\section*{Conventions and statement}

I calculate the spin-dependent amplitude of a neutron that crosses the electrostatic field of one neutral atom, in SI units with $e>0$. The neutron has mass $M$, spin $\hbar\boldsymbol\sigma/2$ and magnetic moment $\mu\boldsymbol\sigma$. Here $\mu=\mu_n\mu_N$, the nuclear magneton is $\mu_N=e\hbar/2m_p$, and $\mu_n=-1.913$ is a given input.

I fix the atom at the origin. It consists of a spinless point nucleus of charge $Ze$ and a rigid spherical electron cloud of charge density $-Ze\rho(r)$. The density $\rho\ge0$ has unit integral and a finite mean square radius $\langle r^2\rangle$. With $j_l$ the spherical Bessel functions, the normalised form factor is
\begin{equation}
F(q)=\int\rho(r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r
=4\pi\int_0^\infty\rho(r)\,j_0(qr)\,r^2\,dr ,\qquad F(0)=1 .
\label{eq:F}
\end{equation}

For an incident spinor $\xi$ I write the wave at large distance as $e^{i\mathbf k\cdot\mathbf r}\xi+(e^{ikr}/r)f\xi$, so that $f$ is a $2\times2$ matrix. The outgoing wave vector $\mathbf k'$ has length $k$ and makes the angle $\theta$ with $\mathbf k$. I define
\begin{equation}
\mathbf q=\mathbf k'-\mathbf k,\qquad q=2k\sin\frac{\theta}{2},\qquad
\mathbf n=\frac{\mathbf k\times\mathbf k'}{k^2\sin\theta}.
\label{eq:kin}
\end{equation}
The result I want, to first order in the electric field, is
\begin{equation}
f=f_0+iG\,\boldsymbol\sigma\cdot\mathbf n,\qquad
G=\gamma\cot\frac{\theta}{2}\,[1-F(q)],
\label{eq:result}
\end{equation}
where $f_0$ collects the spin-independent scattering and the length $\gamma$ is
\begin{equation}
\gamma=\frac{\mu Ze}{4\pi\varepsilon_0\hbar c^2}
=\mu_n\,\frac{Z\alpha\hbar}{2m_pc}.
\label{eq:gamma}
\end{equation}
The second form follows from $\alpha=e^2/4\pi\varepsilon_0\hbar c$, and the proton mass enters it through the magneton. Its value is $\gamma/Z=-0.00147$ fm. The sign of $G$ is tied to the orientation of $\mathbf n$ in \eqref{eq:kin}.

\section*{First derivation: a moving moment in the Born approximation}

I start from the Lorentz transformation of the fields. To first order in $v/c$, a neutron moving with velocity $\mathbf v$ through a static field $\mathbf E$ finds in its rest frame the magnetic field $\mathbf B'=-\mathbf v\times\mathbf E/c^2$. It carries no charge, so there is no Coulomb acceleration to add a Thomas precession at this order. Its energy $-\mu\boldsymbol\sigma\cdot\mathbf B'$, with $\mathbf v=\mathbf p/M$, becomes the operator
\begin{equation}
H_{\rm so}=-\frac{\mu}{Mc^2}\,\boldsymbol\sigma\cdot(\mathbf E\times\mathbf p).
\label{eq:Hso}
\end{equation}
The two orderings of $\mathbf E$ and $\mathbf p$ differ by a term proportional to $\nabla\times\mathbf E$. That curl vanishes for an electrostatic field, so \eqref{eq:Hso} is Hermitian as written.

Next I need the field in momentum space. I denote by a tilde the transform $\int d^3r\,e^{-i\mathbf q\cdot\mathbf r}$. Poisson's equation for the potential, $-\nabla^2\Phi=Ze[\delta^3(\mathbf r)-\rho]/\varepsilon_0$, and the relation $\mathbf E=-\nabla\Phi$ give
\begin{equation}
\tilde\Phi(q)=\frac{Ze\,[1-F(q)]}{\varepsilon_0q^2},\qquad
\tilde{\mathbf E}(\mathbf q)=-i\mathbf q\,\tilde\Phi(q).
\label{eq:field}
\end{equation}

The first Born amplitude of the Schr\"odinger equation is
\begin{equation}
f_{\rm so}=-\frac{M}{2\pi\hbar^2}\int e^{-i\mathbf k'\cdot\mathbf r}\,H_{\rm so}\,e^{i\mathbf k\cdot\mathbf r}\,d^3r .
\end{equation}
The momentum operator acts on the incident plane wave and gives $\hbar\mathbf k$. The remaining integral is the transform of the field, and the neutron mass cancels:
\begin{equation}
f_{\rm so}=\frac{\mu}{2\pi\hbar c^2}\,\boldsymbol\sigma\cdot(\tilde{\mathbf E}\times\mathbf k)
=-\frac{i\mu\,\tilde\Phi(q)}{2\pi\hbar c^2}\,\boldsymbol\sigma\cdot(\mathbf q\times\mathbf k).
\end{equation}
From \eqref{eq:kin} I have $\mathbf q\times\mathbf k=\mathbf k'\times\mathbf k=-k^2\sin\theta\,\mathbf n$. Inserting \eqref{eq:field} and the first form of \eqref{eq:gamma}, I obtain
\begin{equation}
f_{\rm so}=2i\gamma\,\frac{1-F(q)}{q^2}\,\boldsymbol\sigma\cdot(\mathbf k\times\mathbf k')
=2i\gamma\,\frac{k^2\sin\theta}{q^2}\,[1-F(q)]\,\boldsymbol\sigma\cdot\mathbf n .
\label{eq:born}
\end{equation}
The angular factor reduces by the half-angle formula,
\begin{equation}
\frac{2k^2\sin\theta}{q^2}
=\frac{4\sin(\theta/2)\cos(\theta/2)}{4\sin^2(\theta/2)}=\cot\frac{\theta}{2}.
\label{eq:cot}
\end{equation}
Adding the central amplitude $f_0$ to \eqref{eq:born} gives \eqref{eq:result}. On this route the factor $i$ comes from the gradient that turns the potential into the field, and the cotangent is twice the ratio of $|\mathbf k\times\mathbf k'|$ to the Coulomb denominator $q^2$.

\section*{Second derivation: phase shifts of the Dirac--Pauli equation}

I now use neither the rest-frame field nor the Fourier transform of the potential. I describe the neutron by the Dirac equation of a neutral particle with the covariant Pauli coupling,
\begin{equation}
H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta Mc^2
-\mu\beta\Big(\boldsymbol\Sigma\cdot\mathbf B-\frac{i}{c}\,\boldsymbol\alpha\cdot\mathbf E\Big).
\label{eq:dirac}
\end{equation}
The matrices $\boldsymbol\alpha$, $\beta$ and $\boldsymbol\Sigma$ are those of the Dirac representation. The magnetic term identifies $\mu$ as the moment, and I set $\mathbf B=0$ in the frame of the atom.

Gauss's law gives the field through the fraction $Q(r)$ of the nuclear charge left unscreened at radius $r$:
\begin{equation}
Q(r)=1-4\pi\int_0^r\rho(r')\,r'^2\,dr',\qquad
\mathbf g\equiv\frac{\mu\mathbf E}{\hbar c^2}=\gamma\,\frac{Q(r)}{r^2}\,\hat{\mathbf r}.
\label{eq:Q}
\end{equation}
The function $Q$ falls monotonically from $Q(0)=1$ to zero.

\subsection*{Reduction to two components}

At energy $\epsilon$ the upper spinor $u$ and the lower spinor $w$ obey
\begin{equation}
\begin{aligned}
(\epsilon-Mc^2)\,u&=-i\hbar c\,\boldsymbol\sigma\cdot(\nabla-\mathbf g)\,w,\\
(\epsilon+Mc^2)\,w&=-i\hbar c\,\boldsymbol\sigma\cdot(\nabla+\mathbf g)\,u .
\end{aligned}
\end{equation}
The factor $\epsilon+Mc^2$ is a constant, so I can eliminate $w$ without expanding in $v/c$. With $\hbar^2c^2k^2=\epsilon^2-M^2c^4$ the result is
\begin{equation}
k^2u=-\boldsymbol\sigma\cdot(\nabla-\mathbf g)\;\boldsymbol\sigma\cdot(\nabla+\mathbf g)\,u .
\end{equation}
I expand the product with $\sigma_a\sigma_b=\delta_{ab}+i\varepsilon_{abc}\sigma_c$. The scalar part of the operator is $-\nabla^2+g^2-(\nabla\cdot\mathbf g)$. Since $\mathbf g$ has no curl, the vector part is $2i\boldsymbol\sigma\cdot(\mathbf g\times\nabla)$. In terms of $\mathbf L=-i\mathbf r\times\nabla$ this gives
\begin{equation}
(\nabla^2+k^2-U)\,u=0,\qquad
U=-\frac{2\gamma Q(r)}{r^3}\,\boldsymbol\sigma\cdot\mathbf L-(\nabla\cdot\mathbf g)+g^2 .
\label{eq:U}
\end{equation}
Far from the atom $u$ is the rest-frame spinor times a factor that depends on $\epsilon$ and is common to the incident and scattered waves. The amplitude of $u$ is therefore the matrix $f$ defined above. I keep first order in $\gamma$, which removes $g^2$. I take the nuclear force to act in the $l=0$ wave alone, where $\boldsymbol\sigma\cdot\mathbf L$ vanishes.

\subsection*{Phase shifts}

The operator $\boldsymbol\sigma\cdot\mathbf L$ has the eigenvalue $l$ for $j=l+1/2$ and $-(l+1)$ for $j=l-1/2$; I label these channels $+$ and $-$. In each channel $U$ is a radial potential, with the first-order phase shift $\delta=-k\int_0^\infty Uj_l^2(kr)\,r^2dr$. For $l\ge1$ the spin-orbit term contributes
\begin{equation}
\delta_l^+=2\gamma k\,l\,I_l,\qquad
\delta_l^-=-2\gamma k\,(l+1)\,I_l,\qquad
I_l=\int_0^\infty Q(r)\,j_l^2(kr)\,\frac{dr}{r}.
\label{eq:delta}
\end{equation}
For $Q=1$ the Weber--Schafheitlin integral gives $I_l=1/[2l(l+1)]$, so a bare nucleus has $\delta_l^+=\gamma k/(l+1)$ and $\delta_l^-=-\gamma k/l$. Because $0\le Q\le1$, screening cannot increase these magnitudes, and
\begin{equation}
|\delta_l^\pm|\le|\gamma|k .
\label{eq:bound}
\end{equation}
The term $-(\nabla\cdot\mathbf g)$ adds the same phase to both channels and drops out of their difference.

\subsection*{Summation}

The projectors on the two channels are $(l+1+\boldsymbol\sigma\cdot\mathbf L)/(2l+1)$ and $(l-\boldsymbol\sigma\cdot\mathbf L)/(2l+1)$. Let $f_l^\pm=(e^{2i\delta}-1)/2ik$, with $\delta$ the total phase of the channel, and let $x=\cos\theta$. The partial-wave series is then
\begin{equation}
f=\sum_{l=0}^\infty\Big[(l+1)f_l^++lf_l^-+(f_l^+-f_l^-)\,\boldsymbol\sigma\cdot\mathbf L\Big]P_l(x),
\end{equation}
where $\mathbf L$ acts on the outgoing direction $\hat{\mathbf r}=\mathbf k'/k$. Differentiating $P_l(\hat{\mathbf k}\cdot\hat{\mathbf r})$, I find
\begin{equation}
\mathbf L\,P_l=-i\,(\hat{\mathbf r}\times\hat{\mathbf k})\,P_l'(x)=i\,\mathbf n\,\sin\theta\,P_l'(x).
\end{equation}
The amplitude thus has the form $f_0+iG\boldsymbol\sigma\cdot\mathbf n$. To first order $f_l^+-f_l^-=(\delta_l^+-\delta_l^-)/k=2\gamma(2l+1)I_l$, so that
\begin{equation}
G=2\gamma\sin\theta\sum_{l=1}^\infty(2l+1)\,I_l\,P_l'(x).
\label{eq:series}
\end{equation}

To sum this I use the addition theorem $\sum_l(2l+1)j_l^2(kr)P_l(x)=j_0(qr)$, in which $q^2=2k^2(1-x)$. I differentiate it with respect to $x$, using $dq/dx=-k^2/q$ and $j_0'=-j_1$:
\begin{equation}
\sum_{l=1}^\infty(2l+1)\,j_l^2(kr)\,P_l'(x)=\frac{k^2r}{q}\,j_1(qr).
\label{eq:add}
\end{equation}
Since $|P_l'(x)|\le P_l'(1)$, the sum of the absolute values is at most $k^2r^2/3$. The integral $\int_0^\infty Q\,r\,dr=\langle r^2\rangle/2$ is finite, so I may exchange the sum in \eqref{eq:series} with the radial integral in $I_l$. Then \eqref{eq:add} gives
\begin{equation}
G=2\gamma\sin\theta\,\frac{k^2}{q}\int_0^\infty Q(r)\,j_1(qr)\,dr .
\end{equation}
I integrate by parts, with $Q'=-4\pi r^2\rho$ from \eqref{eq:Q}, and recognise the form factor \eqref{eq:F}:
\begin{equation}
\int_0^\infty Q\,j_1(qr)\,dr
=\frac1q\Big[Q(0)+\int_0^\infty Q'(r)\,j_0(qr)\,dr\Big]=\frac{1-F(q)}{q}.
\end{equation}
The identity \eqref{eq:cot} now gives $G=\gamma\cot(\theta/2)[1-F]$, which is \eqref{eq:result} with the same sign and the same $\gamma$. The nucleus appears here as the boundary term and the electrons as the remaining integral.

The spin-independent term of \eqref{eq:U} is $-(\nabla\cdot\mathbf g)=-4\pi\gamma[\delta^3(\mathbf r)-\rho]$. Its first-order phases on free waves, summed with the addition theorem itself, give the amplitude $\gamma[1-F(q)]$. I count this term as part of $f_0$.

\section*{Cross section and polarisation}

For the spherical cloud $F$ and $G$ are real. With $(\boldsymbol\sigma\cdot\mathbf n)^2=1$, the amplitude \eqref{eq:result} gives
\begin{equation}
ff^\dagger=|f_0|^2+G^2+2G\,{\rm Im}f_0\;\boldsymbol\sigma\cdot\mathbf n .
\end{equation}
An unpolarised beam leaves with a density matrix proportional to $ff^\dagger$. Taking traces, I get the cross section and the polarisation,
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac12{\rm tr}\,ff^\dagger=|f_0|^2+G^2,\qquad
\mathbf P=\frac{{\rm tr}(ff^\dagger\boldsymbol\sigma)}{{\rm tr}\,ff^\dagger}
=\frac{2G\,{\rm Im}f_0}{|f_0|^2+G^2}\,\mathbf n .
\label{eq:P}
\end{equation}
At small angles $1-F\to q^2\langle r^2\rangle/6$, so $G\to\gamma k^2\langle r^2\rangle\theta/3$. Screening therefore cancels the pole of the cotangent, and the forward amplitude is independent of spin.

For real $f_0$ the polarisation \eqref{eq:P} vanishes, and $f$ is a multiple of a unitary matrix:
\begin{equation}
f=\frac{f_0}{\cos\chi}\,e^{i\chi\boldsymbol\sigma\cdot\mathbf n},\qquad
\chi=\arctan\frac{G}{f_0}.
\end{equation}
A right-handed spin rotation by $\varphi$ about $\mathbf n$ is $e^{-i\varphi\boldsymbol\sigma\cdot\mathbf n/2}$. The scattering thus turns the spin about $\mathbf n$ by
\begin{equation}
\varphi=-2\arctan\frac{G}{f_0}.
\label{eq:phi}
\end{equation}

\section*{Bragg reflections in a slotted crystal}

I place these atoms, with real $f_0$, on a perfect static lattice. A cell of volume $V$ has the structure factor $S=\sum_je^{-i\mathbf h\cdot\mathbf r_j}$ at the reciprocal lattice vector $\mathbf h$. I take the surface perpendicular to $\mathbf h$ and keep two waves, with amplitudes $\psi_0,\psi_h$ and wave vectors $\mathbf K$, $\mathbf K+\mathbf h$.

Refraction changes the wave vector along $\mathbf h$, which leaves $\mathbf K\times\mathbf h$ and hence $\mathbf n$ unchanged. I evaluate $G$ at the Bragg condition $\mathbf q=\mathbf h$. By \eqref{eq:born}, the spin term changes sign when the initial and final waves are exchanged. For the eigenvalue $s=\pm1$ of $\boldsymbol\sigma\cdot\mathbf n$ the two-beam equations are therefore
\begin{equation}
\begin{aligned}
(K^2-\bar k^2)\,\psi_0&=\frac{4\pi}{V}\,S^*(f_0-isG)\,\psi_h,\\
(|\mathbf K+\mathbf h|^2-\bar k^2)\,\psi_h&=\frac{4\pi}{V}\,S\,(f_0+isG)\,\psi_0 .
\end{aligned}
\end{equation}
The mean wave number $\bar k$ in the crystal contains the forward amplitude and is independent of $s$.

The substitution $\psi_h=e^{is\chi}\psi_h'$ removes $s$ from both equations. It also preserves the boundary conditions, a given $\psi_0$ at the entrance face and $\psi_h=0$ at the back. The reflection matrix is then a spin-independent number times $e^{i\chi\boldsymbol\sigma\cdot\mathbf n}$. Within the two-beam equations, each reflection rotates the spin by \eqref{eq:phi}, whatever the thickness and the reflectivity.

In a slot with parallel walls, one wall takes $\mathbf k$ to $\mathbf k'$ and the other takes $\mathbf k'$ back to $\mathbf k$. The normal $\mathbf n$ reverses, so successive rotations cancel. To make them add, I let a magnetic field in the gap precess the spin by $\pi$ during each flight, about a unit vector $\mathbf m$ perpendicular to $\mathbf n$. I assume that this field leaves the trajectory and the reflections unchanged. A flight is represented by $\Pi=-i\boldsymbol\sigma\cdot\mathbf m$, which anticommutes with $\boldsymbol\sigma\cdot\mathbf n$ and has $\Pi^2=-1$. Two reflections and two flights give
\begin{equation}
\Pi\,e^{-i\chi\boldsymbol\sigma\cdot\mathbf n}\,\Pi\,e^{i\chi\boldsymbol\sigma\cdot\mathbf n}
=-e^{2i\chi\boldsymbol\sigma\cdot\mathbf n}.
\end{equation}
After an even number $N$ of reflections, each followed by a flight, the spin has turned by $N\varphi$ about the normal of the first reflection.

For numbers I use a model of silicon: a diamond lattice with $Z=14$, for which $\gamma=-0.0206$ fm. I assume a cube edge $a=0.54$ nm and a central amplitude $f_0=-b$ with $b=4$ fm. I also assume the cloud
\begin{equation}
\rho=\frac{e^{-r/R}}{4\pi R^2r},\qquad
Q=\Big(1+\frac rR\Big)e^{-r/R},\qquad
F=\frac{1}{1+q^2R^2},
\end{equation}
with $R=0.02$ nm. The reflection $(m_1m_2m_3)$ has $q=(2\pi/a)(m_1^2+m_2^2+m_3^2)^{1/2}$, and $\theta$ is twice the Bragg angle. At a wavelength $2\pi/k=0.25$ nm the model gives the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
reflection & $\theta$ (degrees) & $1-F$ & $G$ (fm) & $\varphi$ (mrad)\\
\hline
(111) & $47.3$ & $0.140$ & $-0.00656$ & $-3.28$\\
(220) & $81.8$ & $0.302$ & $-0.00717$ & $-3.59$\\
(400) & $135.6$ & $0.464$ & $-0.00389$ & $-1.95$\\
\hline
\end{tabular}
\end{center}

For the (220) reflection the spin-orbit term raises the atomic cross section by the fraction $G^2/f_0^2=3.21 \times 10^{-6}$. The rotation is of first order in $G/f_0$, and $N=100$ reflections accumulate $N\varphi=-20.5$ degrees. These numbers rest on the assumed $a$, $b$ and $R$ and belong to the model.

The scattering angle $\theta$ varies in the figure, which shows $|G|$ for $Z=14$, $R=0.02$ nm and a wavelength of 0.25 nm, with the three reflections marked. The amplitude of a bare nucleus, $|\gamma|\cot(\theta/2)$, diverges in the forward direction, whereas that of the screened atom falls to zero as $|\gamma|k^2\langle r^2\rangle\theta/3$, with $\langle r^2\rangle=6R^2$ for this cloud. Screening at small angles and the cotangent at large angles leave a broad maximum between the (111) and (220) reflections.

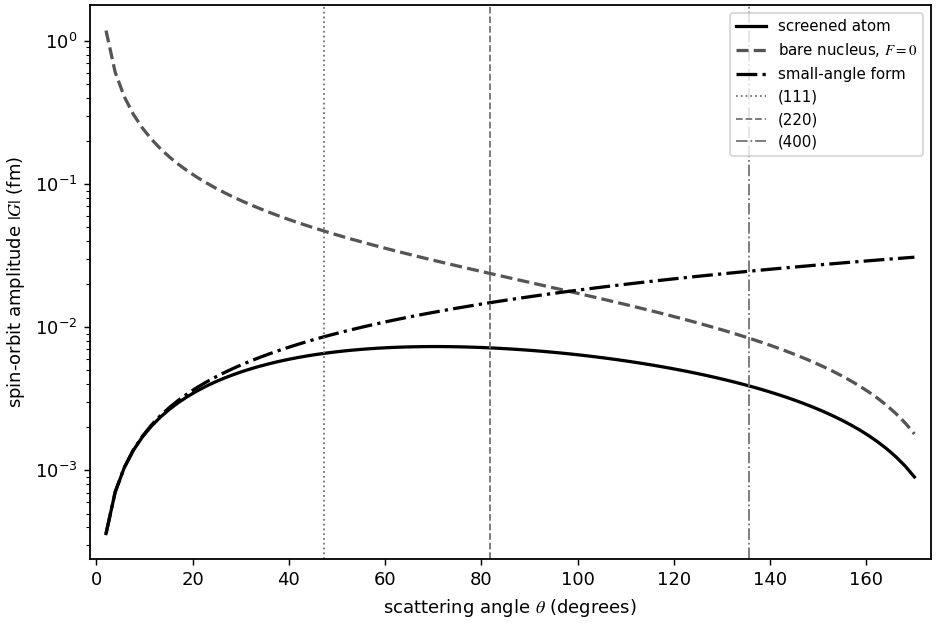

\section*{What each route assumes}

Both routes take a fixed atom with a static charge distribution, a spinless point nucleus, and a point neutron with a constant moment. Both keep the first order in $\gamma$, and both take the nuclear part of $f_0$ as an input.

The first route assumes that the neutron obeys the Schr\"odinger equation and that its energy is that of a moment in the rest-frame field, taken to first order in $v/c$. In the example $v/c=\hbar k/Mc=5.28 \times 10^{-6}$. It uses undistorted plane waves, so the addition of $f_0$ and $f_{\rm so}$ is a premise. It makes no use of spherical symmetry in reaching \eqref{eq:born}, which therefore holds for a nonspherical cloud with $F(\mathbf q)$ defined by the Fourier integral in \eqref{eq:F}. The formulas \eqref{eq:P} require in addition that this form factor be real.

The second route assumes the Dirac equation with the Pauli coupling \eqref{eq:dirac}, and a spherical field, so that $l$ and $j$ label the channels of \eqref{eq:U}. It makes no expansion in $v/c$: for the particle described by \eqref{eq:dirac}, the first-order $G$ keeps its form when $\hbar k$ is the relativistic momentum. Its expansion is in the phase shifts, and by \eqref{eq:bound} the spin-orbit phases are small when $|\gamma|k\ll1$. In the example $|\gamma|k=5.17 \times 10^{-7}$.

The second route also assumes that the nuclear force is confined to $l=0$. That wave is absent from the series \eqref{eq:series}, so $G$ is unchanged at first order in $\gamma$ for any size of the nuclear phase shift. Under this premise the second route proves the additivity that the first one assumes. It also supplies the spin-independent term $-(\nabla\cdot\mathbf g)$ in \eqref{eq:U}, which the Hamiltonian \eqref{eq:Hso} does not contain.